# Half-space response to a sinusoidal pressure

An elastic solid fills $z>0$, and a pressure $p\cos kx$ acts on its frictionless surface $z=0$. For an isotropic solid with Young's modulus $E$ and Poisson's ratio $\nu$, the surface moves into the solid by

$$u_z(x,0)=\frac{2(1-\nu^2)}{Ek}\,p\cos kx ,$$

and the normal stress at depth $z$ is

$$\sigma_{zz}(x,z)=-p\,(1+kz)\,e^{-kz}\cos kx .$$

The problems below derive both formulas, extend them to a silicon crystal of finite thickness, and use them to find when bonding two wavy wafers lowers the energy.

**Conventions and premises**

- The $z$ axis points into the solid, so a positive $u_z$ at the surface means that the surface sinks. Tensile stress is positive.
- The wavelength is $\lambda=2\pi/k$, with $k>0$.
- The strain is plane: $u_y=0$ and nothing depends on $y$. The shear strain is $\gamma_{xz}=\partial_z u_x+\partial_x u_z$.
- The solid is linear elastic and free of body forces. Slopes are small, and surface conditions are imposed on the plane $z=0$.
- Displacements are periodic in $x$, and rigid translations are removed.
- Where $\cos kx<0$, the load $p\cos kx$ pulls on the surface. A uniform pressure can be added by superposition, as Problem 7 does.

## Problem 1: one function for all stresses

Let $s=kz$ and let primes denote $d/ds$. Show that the stresses

$$\sigma_{zz}=-p\,g(s)\cos kx,\qquad \sigma_{xz}=p\,g'(s)\sin kx,\qquad \sigma_{xx}=p\,g''(s)\cos kx$$

are in equilibrium for any smooth $g$. Then find the equation for $g$ when the plane-strain law reads

$$\varepsilon_{xx}=a\sigma_{xx}-b\sigma_{zz},\qquad \varepsilon_{zz}=a\sigma_{zz}-b\sigma_{xx},\qquad \gamma_{xz}=\sigma_{xz}/G .$$

### Solution

Since $\partial_z=k\,d/ds$, the two force balances are

$$\partial_x\sigma_{xx}+\partial_z\sigma_{xz}=kp\,(-g''+g'')\sin kx=0,$$

$$\partial_x\sigma_{xz}+\partial_z\sigma_{zz}=kp\,(g'-g')\cos kx=0 .$$

Equilibrium therefore puts no condition on $g$. The condition comes from the strains, because three strains are made from two displacements. Differentiating their definitions gives the compatibility equation

$$\partial_z^2\varepsilon_{xx}+\partial_x^2\varepsilon_{zz}=\partial_x\partial_z\gamma_{xz}.$$

The strains that belong to the stresses above are

$$\varepsilon_{xx}=p(ag''+bg)\cos kx,\quad \varepsilon_{zz}=-p(ag+bg'')\cos kx,\quad \gamma_{xz}=\frac{p}{G}\,g'\sin kx .$$

Insert them and divide by $k^2p\cos kx$:

$$(ag''''+bg'')+(ag+bg'')=\frac{g''}{G}.$$

With the dimensionless number $\kappa$ this becomes

$$g''''-2\kappa g''+g=0,\qquad \kappa=\frac{1/G-2b}{2a}.$$

The surface conditions are $\sigma_{zz}=-p\cos kx$ and $\sigma_{xz}=0$ at $z=0$. They give $g(0)=1$ and $g'(0)=0$.

## Problem 2: stresses in the isotropic half-space

Find $a$, $b$ and $\kappa$ for an isotropic solid, and then the stresses that vanish at great depth.

### Solution

Plane strain requires $\varepsilon_{yy}=0$, so Hooke's law gives $\sigma_{yy}=\nu(\sigma_{xx}+\sigma_{zz})$. Put this into the law for $\varepsilon_{xx}$:

$$\varepsilon_{xx}=\frac{\sigma_{xx}-\nu(\sigma_{yy}+\sigma_{zz})}{E}=\frac{(1-\nu^2)\sigma_{xx}-\nu(1+\nu)\sigma_{zz}}{E}.$$

Hence

$$a=\frac{1-\nu^2}{E},\qquad b=\frac{\nu(1+\nu)}{E},\qquad \frac1G=\frac{2(1+\nu)}{E}=2(a+b).$$

It follows that $\kappa=1$. A trial function $e^{-\mu s}$ then requires $(\mu^2-1)^2=0$. The roots $\mu=1$ and $\mu=-1$ are both double, and the two solutions that decay are $e^{-s}$ and $s\,e^{-s}$.

Write $g=(A_1+A_2s)e^{-s}$. The condition $g(0)=1$ gives $A_1=1$, and $g'(0)=A_2-A_1=0$ gives $A_2=1$. So

$$g=(1+s)e^{-s},\qquad g'=-s\,e^{-s},\qquad g''=-(1-s)e^{-s},$$

and the stresses are

$$\sigma_{zz}=-p(1+kz)e^{-kz}\cos kx,$$

$$\sigma_{xx}=-p(1-kz)e^{-kz}\cos kx,$$

$$\sigma_{xz}=-p\,kz\,e^{-kz}\sin kx .$$

No elastic constant appears in these three stresses. The depth scale is $1/k=\lambda/2\pi$. At the surface $\sigma_{xx}=\sigma_{zz}$, and $\sigma_{xx}$ changes sign at $kz=1$. The shear stress has its largest magnitude, $p/e$, at that same depth, since $s\,e^{-s}$ peaks at $s=1$.

## Problem 3: displacement of the surface

Find $u_x$ and $u_z$ in terms of $g$, and evaluate them at the isotropic surface.

### Solution

Integrate $\varepsilon_{xx}=\partial_xu_x$ over $x$:

$$u_x=\frac pk\,(ag''+bg)\sin kx .$$

The shear strain then supplies the slope of $u_z$:

$$\partial_xu_z=\gamma_{xz}-\partial_zu_x=p\left[\frac{g'}{G}-ag'''-bg'\right]\sin kx .$$

A second integration over $x$ gives

$$u_z=\frac pk\left[ag'''+\left(b-\frac1G\right)g'\right]\cos kx .$$

Each integration could add a function of $z$. Such a function would give $\gamma_{xz}$ or $\varepsilon_{zz}$ a nonzero average over $x$, unless it is a constant. The strains have no such average, and constants are rigid translations, which have been removed.

At the surface $g'(0)=0$, so the sinking depends on one number:

$$u_z(x,0)=\frac{a\,g'''(0)}{k}\,p\cos kx .$$

For the isotropic half-space $g'''=(2-s)e^{-s}$, hence $g'''(0)=2$ and

$$u_z(x,0)=\frac{2(1-\nu^2)}{Ek}\,p\cos kx .$$

The surface sinks where it is pressed. At fixed $p$ the amplitude is proportional to $\lambda$.

The same surface also moves sideways. With $g(0)=1$ and $g''(0)=-1$,

$$u_x(x,0)=-\frac{(1+\nu)(1-2\nu)}{Ek}\,p\sin kx .$$

For $-1<\nu<1/2$ and $p>0$, surface points move towards the nearest pressure maximum.

## Problem 4: the sinking as a sum over depth

Obtain the surface displacement again by adding up $\varepsilon_{zz}$ over depth. Which stress component contributes to the sum?

### Solution

The displacement vanishes at great depth, so

$$u_z(x,0)=-\int_0^\infty\varepsilon_{zz}\,dz=\frac{p\cos kx}{k}\int_0^\infty(ag+bg'')\,ds .$$

The second term integrates to $b\,[g'(\infty)-g'(0)]=0$. The lateral stress $\sigma_{xx}$ changes sign with depth, and its contributions cancel. The first term is

$$a\int_0^\infty(1+s)e^{-s}ds=a(1+1)=2a ,$$

which reproduces Problem 3. The factor 2 thus has two equal parts: one from $e^{-s}$, the other from $s\,e^{-s}$.

At a finite depth, the general formula of Problem 3 gives

$$u_z=\frac{(1+\nu)p}{Ek}\,\bigl[2(1-\nu)+kz\bigr]e^{-kz}\cos kx .$$

## Problem 5: a silicon crystal instead of an isotropic solid

A cubic crystal has its cube axes along $x$, $y$ and $z$. For silicon, compiled values (Oses 2018, temperature not stated) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. Find the modulus that replaces $E/(1-\nu^2)$ in the surface displacement.

### Solution

An isotropic solid would have $C_{11}-C_{12}=2C_{44}$. Here the left side is 102 GPa and the right side is 159 GPa, so $\kappa$ must be calculated anew.

In plane strain $\sigma_{xx}=C_{11}\varepsilon_{xx}+C_{12}\varepsilon_{zz}$ and $\sigma_{zz}=C_{12}\varepsilon_{xx}+C_{11}\varepsilon_{zz}$. Inverting this pair gives the law of Problem 1 with

$$a=\frac{C_{11}}{C_{11}^2-C_{12}^2},\qquad b=\frac{C_{12}}{C_{11}^2-C_{12}^2},\qquad G=C_{44},$$

and therefore

$$\kappa=\frac{C_{11}^2-C_{12}^2}{2C_{11}C_{44}}-\frac{C_{12}}{C_{11}} .$$

For silicon $\kappa=$ 0.500. When $-1<\kappa<1$, the equation $\mu^4-2\kappa\mu^2+1=0$ has the decaying roots $\mu=\alpha\pm i\beta$ with

$$\alpha=\sqrt{\frac{1+\kappa}{2}},\qquad \beta=\sqrt{\frac{1-\kappa}{2}},\qquad \alpha^2+\beta^2=1 .$$

The combination with $g(0)=1$ and $g'(0)=0$ is

$$g=e^{-\alpha s}\left(\cos\beta s+\frac\alpha\beta\sin\beta s\right),\qquad g'=-\frac{1}{\beta}\,e^{-\alpha s}\sin\beta s .$$

Two more derivatives give $g'''(0)=2\alpha$. The result of Problem 3 becomes

$$u_z(x,0)=\frac{2p}{Mk}\cos kx,\qquad M=\frac{1}{\alpha a}=\frac{C_{11}^2-C_{12}^2}{\alpha\,C_{11}} .$$

In the isotropic case $\alpha=1$ and $M=E/(1-\nu^2)$, so the form of the law is unchanged. For silicon with these axes $\alpha=$ 0.866, $\beta=$ 0.500 and $M=$ 163 GPa.

The stress profile now depends on the elastic constants through $\kappa$. At the depth $z=\lambda/4$ the amplitude of $\sigma_{zz}$ is 0.496 $p$ in the silicon half-space and 0.534 $p$ in an isotropic one.

## Problem 6: a wafer has a back face

The crystal of Problem 5 now ends at $z=t$, where the back face carries no traction. By what factor $\rho$ does the surface displacement grow? Use $H=kt$.

### Solution

The equation for $g$ is unchanged, but solutions that grow with depth are now allowed. The back face requires $\sigma_{zz}=\sigma_{xz}=0$, which means $g(H)=g'(H)=0$. The general solution with $g(0)=1$ and $g'(0)=0$ is

$$g=\cosh\alpha s\cos\beta s+B\sinh\alpha s\sin\beta s+D\,(\alpha\cosh\alpha s\sin\beta s-\beta\sinh\alpha s\cos\beta s).$$

The first two terms are even in $s$ and have no third derivative at $s=0$. The last one gives

$$g'''(0)=2\alpha\beta(\alpha^2+\beta^2)D=2\alpha\beta D .$$

The half-space value is $2\alpha$, so $\rho=\beta D$.

Abbreviate the functions at $s=H$ as $c=\cosh\alpha H$, $q=\sinh\alpha H$, $C=\cos\beta H$ and $S=\sin\beta H$. The two conditions at the back face are

$$cC+B\,qS+D(\alpha cS-\beta qC)=0,$$

$$\alpha qC-\beta cS+B(\alpha cS+\beta qC)+D\,qS=0 .$$

Multiply the first by $\alpha cS+\beta qC$ and the second by $qS$, then subtract. $B$ drops out. With $c^2-q^2=1$ and $C^2+S^2=1$ the remainder is

$$D\,(\alpha^2S^2-\beta^2q^2)=-(\beta cq+\alpha CS),$$

so that

$$\rho=\frac{\sinh\alpha H\cosh\alpha H+\dfrac\alpha\beta\sin\beta H\cos\beta H}{\sinh^2\alpha H-\dfrac{\alpha^2}{\beta^2}\sin^2\beta H}.$$

Two limits check the formula. For $H\to\infty$ the hyperbolic terms dominate and $\rho\to1$, which is the half-space. For $H\to0$ the numerator tends to $2\alpha H$ and the denominator to $\alpha^2H^4/3$, so $\rho\to6/(\alpha H^3)$. The displacement amplitude then becomes

$$\frac{2\alpha a\,p}{k}\,\frac{6}{\alpha H^3}=\frac{12\,a\,p}{k^4t^3},$$

which is the deflection of a thin plate with bending stiffness $t^3/(12a)$ under the load $p\cos kx$.

At what $kt$ does a wafer change from a thin plate to a half-space? The plot shows $\rho$ against $kt$ with both limits, for silicon with the axes of Problem 5 ($\alpha=$ 0.866, $\beta=$ 0.500). The limits cross at $kt=$ 1.91, where the full result lies above both; it approaches the plate law towards smaller $kt$ and the half-space value towards larger $kt$.

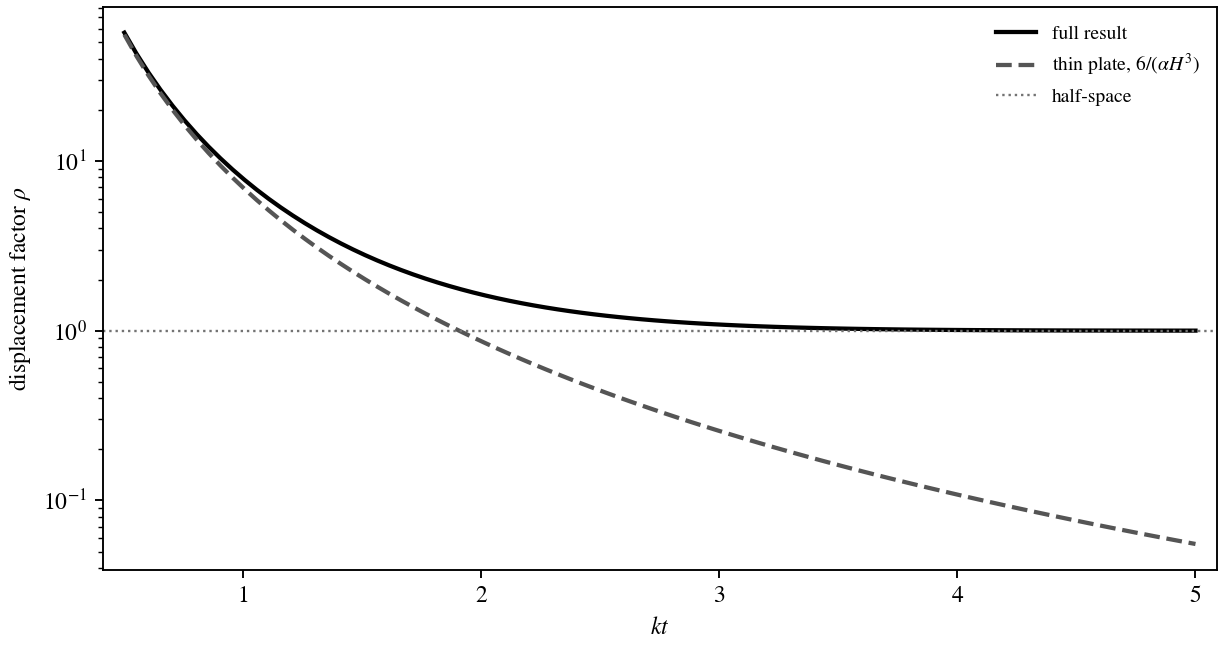

## Problem 7: closing the gap between two wafers

Two identical wafers of thickness $t$ face each other with their cube axes aligned. When they first touch, the gap between them is $A(1-\cos kx)$. Find the pressure wave that closes the gap, the elastic energy per area of the closed pair, and the largest $A$ for which bonding lowers the energy.

### Solution

**Pressure.** Load both faces with $p\cos kx$. Each retreats by $U\cos kx$, where

$$U=\frac{2\rho\,p}{Mk}.$$

The wafers also approach each other rigidly by $A$. The remaining gap is

$$A(1-\cos kx)+2U\cos kx-A=(2U-A)\cos kx .$$

It vanishes for $U=A/2$, which requires

$$p=\frac{MkA}{4\rho}.$$

By mirror symmetry the two faces have the same $u_x$, so they do not slide over each other. The frictionless solution therefore also holds for faces that stick.

**External pressure without adhesion.** A uniform pressure $P$ on the back faces adds a uniform stress and keeps the faces plane. The contact pressure is then $P+p\cos kx$. Faces without adhesion cannot carry tension, so full contact requires $P\ge p$.

**Energy.** Now let $P=0$. As the load rises in proportion to the displacement, the work per area on one wafer is half the mean product of the final values:

$$\frac12\,\bigl\langle p\cos kx\;U\cos kx\bigr\rangle=\frac{pU}{4}.$$

For both wafers together, with $U=A/2$,

$$w=\frac{pU}{2}=\frac{pA}{4}=\frac{MkA^2}{16\rho}.$$

**Criterion.** Let $W$ be the energy per area released when flat faces join. The closed pair has a lower energy than the separated, unstrained pair if $w<W$. This means

$$A<A_c=4\sqrt{\frac{\rho W}{Mk}} .$$

The criterion compares these two end states. It does not describe the path between them.

## Problem 8: silicon wafers with millimetre waviness

Two silicon wafers of thickness 0.775 mm have a gap amplitude $A=$ 20 nm, which is a peak-to-valley gap of 40 nm. The waviness runs along a cube axis in the wafer plane, and the wafer normal is a cube axis too. The work of adhesion is an assumed $W=$ 0.1 J/m². Compare the wavelengths 1, 2 and 4 mm. Does bonding lower the energy, and where may the wafers be treated as half-spaces?

### Solution

Use $M=$ 163 GPa from Problem 5, $\rho$ from Problem 6, and $p$, $w$ and $A_c$ from Problem 7.

| $\lambda$ (mm) | $kt$ | $\rho$ | $p$ (MPa) | $w$ (mJ/m²) | $A_c$ (nm) |
|---|---|---|---|---|---|
| 1 | 4.87 | 1.001 | 5.11 | 25.5 | 39.6 |
| 2 | 2.43 | 1.267 | 2.02 | 10.1 | 63.0 |
| 4 | 1.22 | 4.668 | 0.274 | 1.37 | 171 |

**Bonding.** In all three cases $w<W$, so the closed pair has the lower energy. The shortest of the three wavelengths costs the most elastic energy and sets the tightest limit, $A_c=$ 39.6 nm. These limits depend on the assumed $W$ and scale as $\sqrt W$.

**Pressing without adhesion.** At $\lambda=$ 1 mm, a uniform pressure of at least 5.11 MPa would be needed for full contact. With adhesion and no external pressure, the bonded interface carries a tension of that same size where the gap was widest.

**Half-space or plate.** At $\lambda=$ 1 mm the back face raises the displacement by 0.079 percent, and the half-space law $u_z=2p\cos kx/(Mk)$ serves to within one percent. At $\lambda=$ 4 mm the wafer is 4.67 times as compliant as a half-space. Setting $\rho=1$ there would overstate both the closing pressure and the elastic energy by that factor. The ratio of wavelength to thickness, through $kt$, therefore decides whether millimetre waviness is a half-space problem.